Removing the vibrational mass function: what second order adds

1. The result and its assumption

Take a diatomic molecule in one isolated electronic state, without external fields. Let χ(R) be the radial function normalised by ∫|χ|² dR = 1. Its effective Hamiltonian is

H = −(ħ²/2μ) (d/dR)[1 + β(R)](d/dR) + V(R) + V_ad(R) + [ħ²J(J+1)/(2μR²)][1 + α(R)].

V is the same for all isotopologues. Each of β, α and V_ad is a sum of one term per atom, and the term of atom A is proportional to m_e/M_A.

Counting convention: β, α and V_ad are first order in η = m_e/M, where M is the light atom's mass. So is ħ²/μ, at fixed electronic energies and lengths. The assumption examined here is that terms of second order in η may be dropped from the potential.

Pause and predict: which new variable ρ turns (1 + β) d²/dR² into d²/dρ², as far as the second-derivative term goes?

It must satisfy dρ/dR = (1 + β)^(−1/2). To first order,

ρ = R − s, with s = ½∫β dR.

The integral starts at the minimum Rₑ of V. Now insert R = ρ + s:

V(R) = V(ρ) + sV′(ρ), and 1/R² = (1/ρ²)(1 − 2s/ρ).

The mass function has gone, and the other two functions have become

V_ad,eff = V_ad + ½V′∫β dR,
α_eff = α − (1/R)∫β dR.

These formulas are linear, so they hold atom by atom. Field-free level energies can therefore fix at most two functions per atom, not three. A rigid shift ρ → ρ + c leaves a further freedom: it adds cV′ to V_ad,eff and −2c/R to α_eff. The condition α_eff(Rₑ) = 0 fixes c.

2. Where the assumption enters

For J = 0 it enters in the square root, in the expansions of V and V_ad, and in the wavefunction.

Pause and predict: if χ(R) is simply renamed as a function of ρ, is its norm still ∫|χ|² dρ?

No, because dR = (1 + β)^(1/2) dρ. The properly normalised function is φ(ρ) = (1 + β)^(1/4) χ. Write q = (1 + β)^(1/4), so that d/dR = q⁻² d/dρ. Then

(d/dR)(1 + β)(dχ/dR) = q⁻² (d/dρ)[q² d(φ/q)/dρ] = q⁻¹ [φ″ − (q″/q)φ].

The rescaling thus produces a potential +(ħ²/2μ) q″/q. Since q ≈ 1 + β/4, its leading part is ħ²β″/(8μ). This is linear in β but carries ħ²/μ as well, so it is second order in η.

3. The full second-order potential

Set J = 0 and write R = ρ + s + s₂. The condition dR/dρ = [1 + β(R)]^(1/2) gives

s₂′ = ½β′s − β²/8, with s₂(Rₑ) = 0.

Collecting all second-order terms gives the first correction to V_ad,eff:

W = ħ²β″/(8μ) + V′s₂ + ½V″s² + V_ad′s.

Pause and predict: for a single isotopologue, does W restore the lost third function?

It does not. As long as 1 + β > 0, the change of variable removes β from the kinetic term, and W is one more potential in ρ. What changes is the dependence on mass: W contains products such as β/μ, which do not scale as 1/M_A.

4. A model of HF and DF

Use the atomic masses of H, D and F, and a Morse potential on the whole line:

V = D(1 − z)², z = exp[−a(R − Rₑ)].

The assumed parameters are D = 6 eV and a = 2.2 Å⁻¹. The light atom has the assumed mass function β = bz, with b = g m_e/M and assumed strength g = 1. As further assumptions, V_ad and the heavy atom's correction functions are zero. All energies below belong to this model.

Here s = (b/2a)(1 − z) and s₂ = (b²/16a)(1 − z)(z − 3), with z now taken at ρ. Define ε = ħ²a²/(2μ). Then

½V′∫β dR = Db z(1 − z)²,
W = (εb/4) z − (5/8)Db² z(1 − z)³.

Pause and predict: D is much larger than ε. Does the second term of W dominate at high v?

We need averages over the Morse states. Let λ = (D/ε)^(1/2) and κ = λ − v − ½, so the levels are E_v = ε(λ² − κ²). The Schrödinger equation gives a third-order equation for the density φ². Multiplying that by zᵏ and integrating by parts yields

(k³ − 4kκ²)⟨zᵏ⟩ + (8k + 4)λ²⟨zᵏ⁺¹⟩ − 4(k + 1)λ²⟨zᵏ⁺²⟩ = 0.

For k = 0 this says ⟨z²⟩ = ⟨z⟩. The Hellmann-Feynman theorem gives ⟨(1 − z)²⟩ = ∂E_v/∂D = (v + ½)/λ. Together they give

⟨z⟩ = 1 − (v + ½)/λ = κ/λ.

The cases k = 1 and k = 2 supply ⟨z³⟩ and ⟨z⁴⟩, and then

⟨z(1 − z)³⟩ = −⟨z⟩/(2λ²).

Because D/λ² = ε, the second term of W averages to (5/16)εb²⟨z⟩. That is third order in η, so it is dropped. The second-order correction to the level is

ΔE_v = (εb/4)[1 − (v + ½)/λ].

In this model it comes entirely from rescaling the wavefunction, and it decreases as v rises.

5. How large is it?

The first-order potential shifts the level by

⟨½V′∫β dR⟩ = b⟨z⟩(E_v/2 + ε/8).

Dividing the two results gives

correction / first-order shift = 2ε/(4E_v + ε).

Pause and predict: is the correction relatively more important at the bottom of the well or near the top?

The ratio falls as E_v grows, so it matters most at v = 0. The values in cm⁻¹ are:

HF model, v = 0: first-order shift 0.541, correction 0.0114
HF model, v = 15: first-order shift 4.04, correction 0.00405
DF model, v = 0: first-order shift 0.197, correction 0.00300
DF model, v = 15: first-order shift 2.51, correction 0.00161

For the HF model, the correction is 2.10 percent of the first-order shift at v = 0 and 0.100 percent at v = 15.

The level shift, on a logarithmic scale, is plotted against v for the HF and DF models, with D = 6 eV, a = 2.2 Å⁻¹ and g = 1 held fixed; only integer v are levels. In both models the second-order correction falls steadily, while the first-order shift climbs from its value at v = 0 and passes through a shallow maximum. The gap between the two is narrowest at v = 0 and widens all the way up.

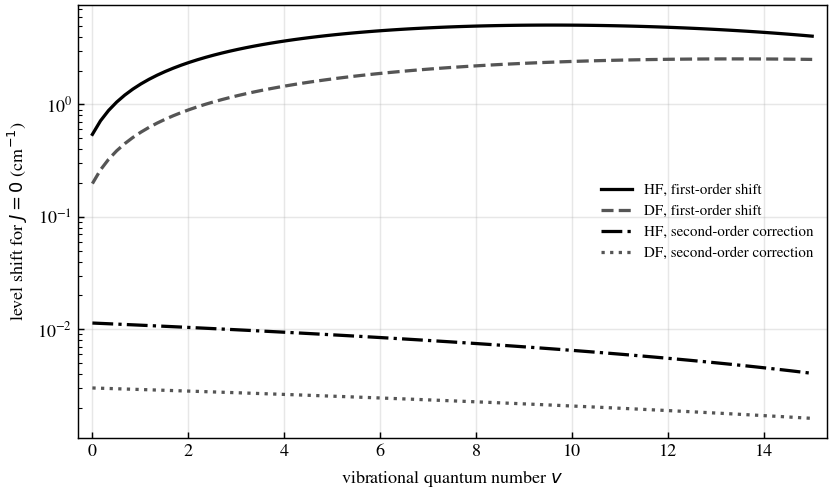

6. What a joint treatment of HF and DF inherits

Suppose the HF levels are fitted with W absorbed into V_ad,eff, and that function is then carried to DF with the first-order factor M_H/M_D.

Pause and predict: is the absorbed term now right for DF?

The transferred term is (ε_H b_D/4)z, because only b has been rescaled. DF needs (ε_D b_D/4)z. The transferred potential therefore places the DF levels too high by

δ_v = (b_D/4)(ε_H − ε_D)⟨z⟩_D.

In the model this is 0.00271 cm⁻¹ at v = 0 and 0.00146 cm⁻¹ at v = 15. The mass function can still be removed for each isotopologue, but at second order the resulting potential correction no longer transfers by the factor M_H/M_D.